Chlorine atoms beneath a mask edge: flux order and vacant sites

PROBLEM

A thin mask with a long straight edge overhangs the flat floor of a model semiconductor whose formula unit is GaAs. The gap between mask and floor is h = 200 nm high. Beneath the overhang, mask and floor extend without limit. Chlorine atoms arrive from above with the cosine law of an isotropic gas. Their flux on the open floor far from the edge is Γ₀ = 10¹⁷ cm⁻² s⁻¹. The atoms cross the gap without colliding, and the underside of the mask absorbs each atom that strikes it.

The surface kinetics are those of a model, with these assumed parameters:

  sticking probability on a vacant site: s₀ = 0.2
  site density: n_s = 6 × 10¹⁴ cm⁻²
  rate constant of product loss: k = 20 s⁻¹
  density of formula units in the solid: n_b = 2 × 10²² cm⁻³

The products are assumed to be GaCl₃ and AsCl₃, which leave for good. The temperature is fixed, and no ions strike the floor. Point P lies on the open floor far from the edge. Point Q lies d = 100 nm beneath the overhang, measured from the edge.

(a) Find the flux, the coverage θ and the etch rate R at P and Q.
(b) Find the flux order d ln R/d ln Γ and the reaction probability at both points.
(c) By what factor does R at Q grow when Γ₀ doubles?
(d) Replace the open gap by a pocket whose mask roof reflects chlorine. The semiconductor area inside is a = 10 times the area of the opening, an assumed ratio. Find the order of R in the source flux Γ₀.

All numerical results belong to this model.

SOLUTION, AS COMMENTS ON ITS LINES

1. Beside "uptake equals loss"

Let Γ be the flux of chlorine atoms on the surface element in question, and θ the fraction of its sites that hold a chlorine atom. An atom that meets a vacant site sticks with probability s₀; an atom that meets an occupied site is reflected. The uptake per area and time is therefore s₀Γ(1 − θ). Products carry chlorine away at the rate k n_s θ, counted in atoms. The freshly exposed surface is taken to offer the same n_s sites, so that

  n_s dθ/dt = s₀Γ(1 − θ) − k n_s θ.

Setting the left side to zero gives

  θ = x/(1 + x),  1 − θ = 1/(1 + x),  x = s₀Γ/(k n_s).

Both s₀Γ and k n_s have the unit cm⁻² s⁻¹, so x is a pure number. Here k n_s = 1.20 × 10¹⁶ cm⁻² s⁻¹.

2. Beside "steady"

The equation for dθ/dt is linear in θ, and a deviation from the steady coverage decays at the rate k + s₀Γ/n_s. This rate is at least k, so the decay time is at most 1/k = 50 ms. With the etch rate at P from comment 5, the floor there recedes by 0.0312 nm in that time. This is less than a thousandth of h. The gap can thus be held fixed while the coverage settles.

3. Beside "the etch rate"

The loss k n_s θ counts chlorine atoms, whereas an etch rate is a speed. One formula unit leaves as GaCl₃ and AsCl₃ and takes 3 + 3 = 6 chlorine atoms with it. Hence

  R = k n_s θ/(6 n_b),

with the unit (cm⁻² s⁻¹)/(cm⁻³) = cm s⁻¹. The factor 6 n_b is constant and drops out of every logarithmic derivative of R.

4. Beside "the flux beneath the edge"

Describe the direction from a floor point towards the source by a unit vector (u₁, u₂, u₃), with u₁ pointing horizontally out of the overhang, u₂ along the edge and u₃ upwards. For an isotropic gas, the flux from a solid angle dΩ is proportional to u₃ dΩ = du₁ du₂. The full hemisphere thus maps onto a disk of unit radius and area π.

A line of sight clears the edge if it has moved outwards by more than d when it reaches the height h. The condition is u₁/u₃ > d/h. Put u₁ = ρ sin χ and u₃ = ρ cos χ with ρ = √(1 − u₂²). The condition becomes χ > φ, where tan φ = d/h, or equally u₁ > ρ sin φ. On the disk, u₁ runs up to ρ, so the open strip at given u₂ has the length ρ(1 − sin φ). The integral of ρ over u₂ from −1 to 1 is π/2. The open fraction of the disk is therefore

  g = ½(1 − sin φ) = ½[1 − d/√(d² + h²)].

Directly below the edge, d = 0 and g = ½. Far out on the open floor, d → −∞ and g → 1, as the definition of Γ₀ requires.

A flat floor does not see itself, and the mask returns nothing. Atoms reflected by the floor thus add no flux to it, and Γ = gΓ₀ holds whatever the coverage is.

5. Beside "insert the numbers": part (a)

At P:

  Γ = Γ₀ = 10¹⁷ cm⁻² s⁻¹
  s₀Γ = 2.00 × 10¹⁶ cm⁻² s⁻¹
  x = 1.67
  θ = 0.625
  R = 0.625 nm/s

At Q:

  g = 0.276
  Γ = gΓ₀ = 2.76 × 10¹⁶ cm⁻² s⁻¹
  s₀Γ = 5.53 × 10¹⁵ cm⁻² s⁻¹
  x = 0.461
  θ = 0.315
  R = 0.315 nm/s

The flux falls to 0.276 of its open value, but the etch rate falls to 0.505 of its own. The lower coverage at Q leaves more vacant sites for the atoms that do arrive.

6. Beside "differentiate": part (b), the order

The notation d ln R means dR/R, so the unit of R cancels. With s₀, k and n_s fixed, d ln x = d ln Γ. From R ∝ x/(1 + x),

  d ln R/d ln Γ = 1 − x/(1 + x) = 1/(1 + x) = 1 − θ.

The flux order is the vacant-site fraction. It is 0.375 at P and 0.685 at Q.

The same formula for R gives d ln R/d ln k = θ at fixed Γ. The two orders add up to one, because doubling both Γ and k leaves θ unchanged and doubles R.

7. Beside "reaction probability": part (b), continued

The reaction probability β is the uptake divided by the incident flux:

  β = s₀(1 − θ) = s₀/[1 + s₀Γ/(k n_s)].

It is 0.0750 at P and 0.137 at Q. Its ratio to s₀ equals the flux order.

For a small addition to the flux, the net gain in uptake per added atom is smaller than β; it is the derivative of the uptake:

  d(βΓ)/dΓ = s₀(1 − θ)².

One factor 1 − θ is the chance that the site is vacant. The other accounts for the sites that the added atoms fill and that are lost to the rest of the flux. This marginal uptake is 0.0281 at P and 0.0937 at Q.

8. Beside "R ∝ Γ to the power 1 − θ": part (c)

The order is a slope at one flux, and it changes along the curve:

  d(1 − θ)/d ln Γ = −θ(1 − θ) < 0.

A finite change of flux therefore needs the full expression. When Γ grows by a factor f,

  R(fΓ)/R(Γ) = f(1 + x)/(1 + fx).

Since Γ = gΓ₀ at Q, doubling Γ₀ doubles Γ there. With f = 2 and x = 0.461, the etch rate at Q grows by the factor 1.52. Keeping the initial order would give 2 to the power 0.685, which is 1.61 and too large.

The comparison of two points needs the same care. The ratio ln(R_Q/R_P)/ln(Γ_Q/Γ_P) is 0.532. It is the mean of 1 − θ over ln Γ between the two fluxes, and it lies between the orders at P and Q.

9. Beside "one atom, one site"

The result depends on the power of 1 − θ in the uptake. Suppose instead that Cl₂ molecules arrive and that each needs two vacant sites, with an uptake proportional to Γ(1 − θ)². The steady balance then reads Γ ∝ θ/(1 − θ)², and its logarithmic derivative is

  d ln Γ/d ln θ = 1 + 2θ/(1 − θ) = (1 + θ)/(1 − θ).

The order becomes (1 − θ)/(1 + θ), which is smaller than the vacant fraction for every θ between 0 and 1.

10. Beside "flux": part (d)

The order 1 − θ refers to the local flux Γ. It is also the order in the source flux Γ₀ if Γ is proportional to Γ₀, as in the open gap. In the pocket, reflected atoms strike the walls again, and the proportionality is lost.

Take the flux in the pocket as isotropic and equal to Γ on all walls and on the inner side of the opening. Per area of the opening, Γ₀ enters, Γ leaves and aβΓ reacts:

  Γ₀ = Γ(1 + aβ).

Multiply by s₀/(k n_s) and write x₀ = s₀Γ₀/(k n_s), which is the x of point P. With β = s₀/(1 + x),

  x₀ = x[1 + a s₀/(1 + x)],
  x² + (1 + a s₀ − x₀)x − x₀ = 0.

The product of the two roots is −x₀, so one root is positive. It is x = 0.786, which gives

  Γ = 4.72 × 10¹⁶ cm⁻² s⁻¹
  θ = 0.440
  β = 0.112
  R = 0.440 nm/s

For the order, note that d ln β/d ln Γ = −θ. The balance then yields

  d ln Γ₀/d ln Γ = 1 − aβθ/(1 + aβ) = [1 + aβ(1 − θ)]/(1 + aβ).

Dividing the local order by this factor gives the order in the source flux:

  d ln R/d ln Γ₀ = (1 − θ)(1 + aβ)/[1 + aβ(1 − θ)].

Its value is 0.729, whereas the vacant fraction in the pocket is 0.560. For 0 < θ < 1 and a > 0 the source order lies between 1 − θ and 1. A stronger source fills sites and lowers β, so a larger share of the entering flux survives as flux on the walls. The local order at the walls is still 1 − θ.

The order of the etch rate is plotted against the source flux Γ₀ for the pocket and the open floor, with s₀ = 0.2, k = 20 s⁻¹, n_s = 6 × 10¹⁴ cm⁻² and a = 10 held fixed. In the pocket, the order in Γ₀ lies above the local order 1 − θ; the two draw together towards 1 at weak flux and towards 0 at strong flux. On the open floor a single curve serves for both orders, and it falls at lower Γ₀ than either pocket curve.

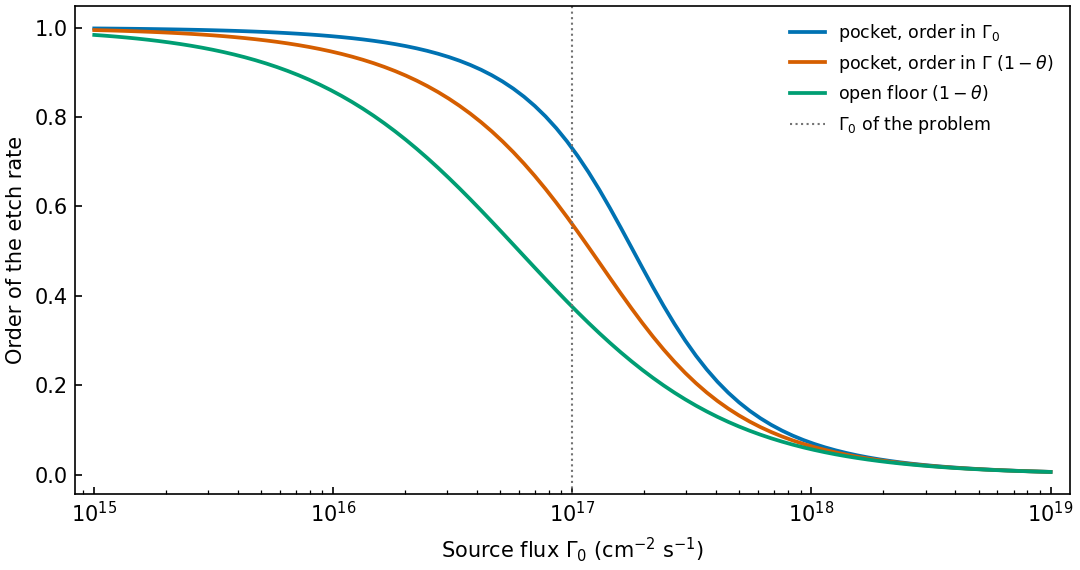

